Read disturb of a static memory cell: one node, three transistors

Student: You say that reading a cell lifts its stored 0 to a voltage V with a square root in it. My cell has a pull-down twice as strong as its access transistor, so V should be one third of the available drive. Why a square root?

Lecturer: Let us build a small cell that can decide it. Take three identical n-channel transistors, each with gain factor k and threshold Vt. One is the access transistor, between the bitline and the low node. The other two sit in parallel between the low node and ground, and together they form the pull-down. Parallel currents add, so the pull-down has gain factor 2k, and r = β_pulldown/β_access = 2. The one unknown is the node voltage V.

Student: What sets the other voltages?

Lecturer: The supply is VDD = 1.0 V. The bitline is held at VDD, and so is the opposite storage node, which drives the pull-down gates. The wordline, which drives the access gate, is at VWL. I assume Vt = 0.3 V for every transistor, independent of its source voltage. Two abbreviations help: A = VDD − Vt and W = VWL − Vt. Here A = 0.700 V. Full wordline means VWL = VDD, hence W = A. Underdrive means 0 < W < A.

Student: And the current law? I never know which operating region to use.

Lecturer: Write the square law so that it covers both regions:

I = (β/2)[S² − D²]

S is VG − Vt − VS, or zero if that is negative. D is VG − Vt − VD, or zero if that is negative. VG, VS and VD are the gate, source and drain voltages, all measured from ground. If D is zero and S is positive, the transistor is saturated. If D is positive, it is in the triode region.

Student: Then apply it to the access transistor.

Lecturer: Its source is the low node and its drain is the bitline. So S = W − V as long as V ≤ W. At the drain end, W − VDD is negative because W ≤ A < VDD, so D = 0. The access current is (k/2)(W − V)².

Student: And the pull-down?

Lecturer: Its source is at ground and its drain is at V. So S = A and D = A − V. The pair carries 2(k/2)[A² − (A − V)²].

Student: Now test my one third. Use full wordline.

Lecturer: Put V = A/3 and measure currents in units of kA²/2. The access transistor delivers (2/3)² = 4/9. The pull-down removes 2(1 − 4/9) = 10/9. More charge leaves than arrives, so the node falls. One third is too high.

Student: Then where does it stop?

Lecturer: Where the two currents agree. Let u = A − V. At full wordline the balance is

u² = 2(A² − u²)

so 3u² = 2A², and u = A√(2/3). Therefore

V = A[1 − √(2/3)]

That is 0.184 of A, or 128 mV. Your one third would have been 233 mV.

Student: You took the positive square root. The negative one also solves u² = 2A²/3.

Lecturer: It gives V = A[1 + √(2/3)], which is above A. There the access transistor has S = 0 and carries no current, while the pull-down still conducts. The currents do not balance, so that root belongs to the squared equation and not to the circuit.

Student: Fine, but you froze the opposite node at VDD. A real cell has two inverters that drive each other. Perhaps the rise at the low node pulls the high node down.

Lecturer: Check it by adding the missing half. The opposite pull-down has its gate at V. It carries no current if V ≤ Vt, and 128 mV is below the assumed threshold. The opposite access transistor has VDD at both ends once the high node is at VDD, so it carries none either. Give the p-channel pull-ups a threshold of magnitude Vt as well. The one on the high side has overdrive VDD − V − Vt = A − V, which is positive, so it holds the high node at VDD. The one on the low side has its gate at VDD and is off. The frozen voltage is thus a solution of the complete cell.

Student: That rests on your choice of Vt.

Lecturer: Then find the choices that work. With c = 1 − √(2/3), the condition V < Vt reads c(VDD − Vt) < Vt. This gives Vt > c·VDD/(1 + c), which is 155 mV for this supply. Within the model, any threshold between that value and VDD leaves the opposite pull-down off at full wordline.

Student: Now underdrive the wordline. I suppose the neat solution is gone.

Lecturer: The substitution no longer removes the linear term, but we can choose a case that factors. Take W = (8/9)A, so VWL = 0.922 V. Write V = yA/27. Since W = (24/27)A, the balance (W − V)² = 2[A² − (A − V)²] = 2(2AV − V²) becomes

(24 − y)² = 2y(54 − y)

Moving everything to the left gives

3(y − 4)(y − 48) = 0

The root y = 48 lies above W, where the access transistor is off. The root y = 4 remains:

V = (4/27)A = 104 mV

Student: Two special cases do not make a formula. Show me the general one.

Lecturer: Keep r and W free, with r > 0 and 0 < W ≤ A. The same two currents give

(W − V)² = r[A² − (A − V)²] = r(2AV − V²)

Expand and collect:

(1 + r)V² − 2(W + rA)V + W² = 0

The two roots are [W + rA ± √((W + rA)² − (1 + r)W²)]/(1 + r).

Student: And you pick the minus sign because it looks smaller?

Lecturer: Because of where the roots lie. Call the left side f(V). At V = 0 it equals W², which is positive. At V = W it equals −r[A² − (A − W)²], which is negative. So one root lies between 0 and W. The coefficient of V² is positive, so f becomes positive again at large V, and the other root lies above W. The access transistor is off there. Hence

V = [W + rA − √((W + rA)² − (1 + r)W²)]/(1 + r)

The sign of f also tells us the motion. Between 0 and this root the access transistor delivers more than the pull-down removes. A node that starts at 0 therefore rises to V and settles there.

Student: Put our small cell into it.

Lecturer: First r = 2 and W = A. The square root is √(9A² − 3A²) = A√6, so V = A(3 − √6)/3. Since √6/3 = √(2/3), this is our first answer.

Next r = 2 and W = (8/9)A. Then W + rA = (26/9)A, and

(26/9)² − 3(8/9)² = (22/9)²

so V = (26/9 − 22/9)A/3 = (4/27)A, our second answer. The comparison in numbers is:

Full wordline: small cell 128.5 mV, general formula 128.5 mV.
W = (8/9)A: small cell 103.7 mV, general formula 103.7 mV.

Student: And for any r at full wordline?

Lecturer: With W = A the square root becomes A√((1 + r)² − (1 + r)) = A√(r(1 + r)). Dividing by 1 + r gives

V = A[1 − √(r/(1 + r))]

The gain factors enter through their ratio alone. Making all three transistors stronger by the same factor leaves V unchanged.

Student: So underdrive is free protection. I lower the wordline and the disturbance shrinks.

Lecturer: Look at the read current too. It equals the access current, (k/2)(W − V)². At full wordline that is 2/3 in units of kA²/2. In the underdriven case W − V = (20/27)A, so it is (20/27)², or 0.549. The disturb voltage has dropped by 19.3 percent and the read current by 17.7 percent. The protection is paid for in current.

Student: I lowered the wordline by 77.8 mV and gained 24.7 mV at the node. Is there a rule behind that exchange?

Lecturer: Differentiate the balance with respect to W at fixed A and r:

(W − V)(1 − dV/dW) = r(A − V)dV/dW

This gives

dV/dW = (W − V)/[(W − V) + r(A − V)]

It is positive, so underdrive lowers V. At W = A the two differences are equal and the slope is 1/(1 + r), or 1/3 for our cell. For W < A we have W − V < A − V, so the slope is smaller than that. A finite underdrive therefore gains less than one third of itself. One third of your step is 25.9 mV, and you gained less.

The slope of 1/3 at full wordline is drawn here as a tangent to the general formula for V against VWL, with r = 2, VDD = 1.0 V and Vt = 0.3 V held fixed. The two touch at VWL = VDD. As the wordline is lowered, V falls ever more slowly and stays above the tangent.

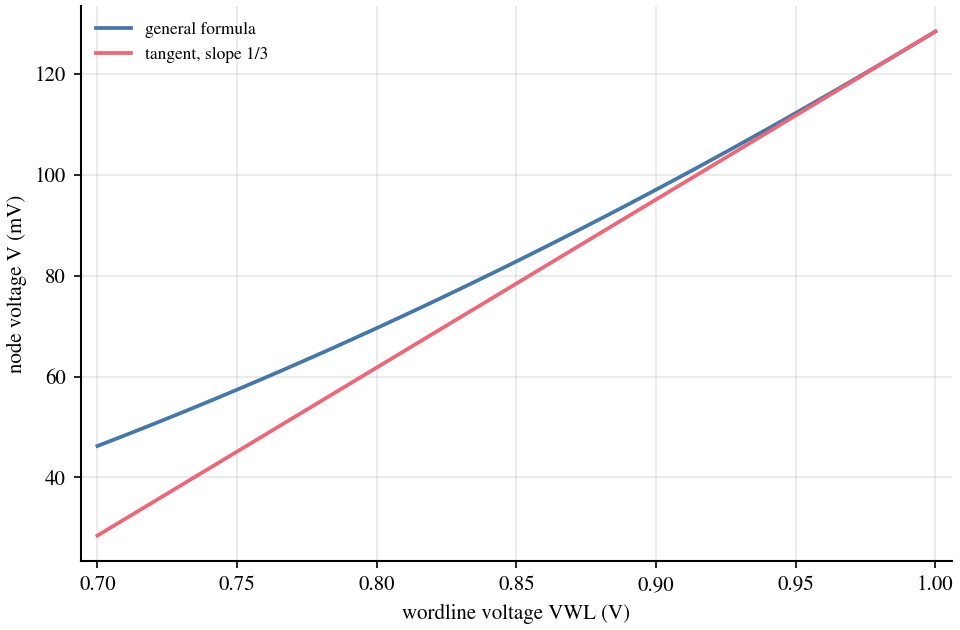

Student: Suppose I start from the other end. I allow a rise of 100 mV and want the wordline voltage.

Lecturer: Solve the balance for W instead of V. Since W − V is positive, take the positive square root:

W = V + √(r(2AV − V²))

For r = 2 this gives W = 0.610 V, and VWL = W + Vt = 0.910 V. This W is below A, as the derivation requires. Put it back into the general formula and you recover the 100 mV you allowed.

Student: So my one third was not entirely wasted. It is the slope at full wordline, not the voltage.

Lecturer: Yes. For r = 2, the voltage there is A[1 − √(2/3)], and 1/3 is the rate at which it begins to fall when you lower the wordline.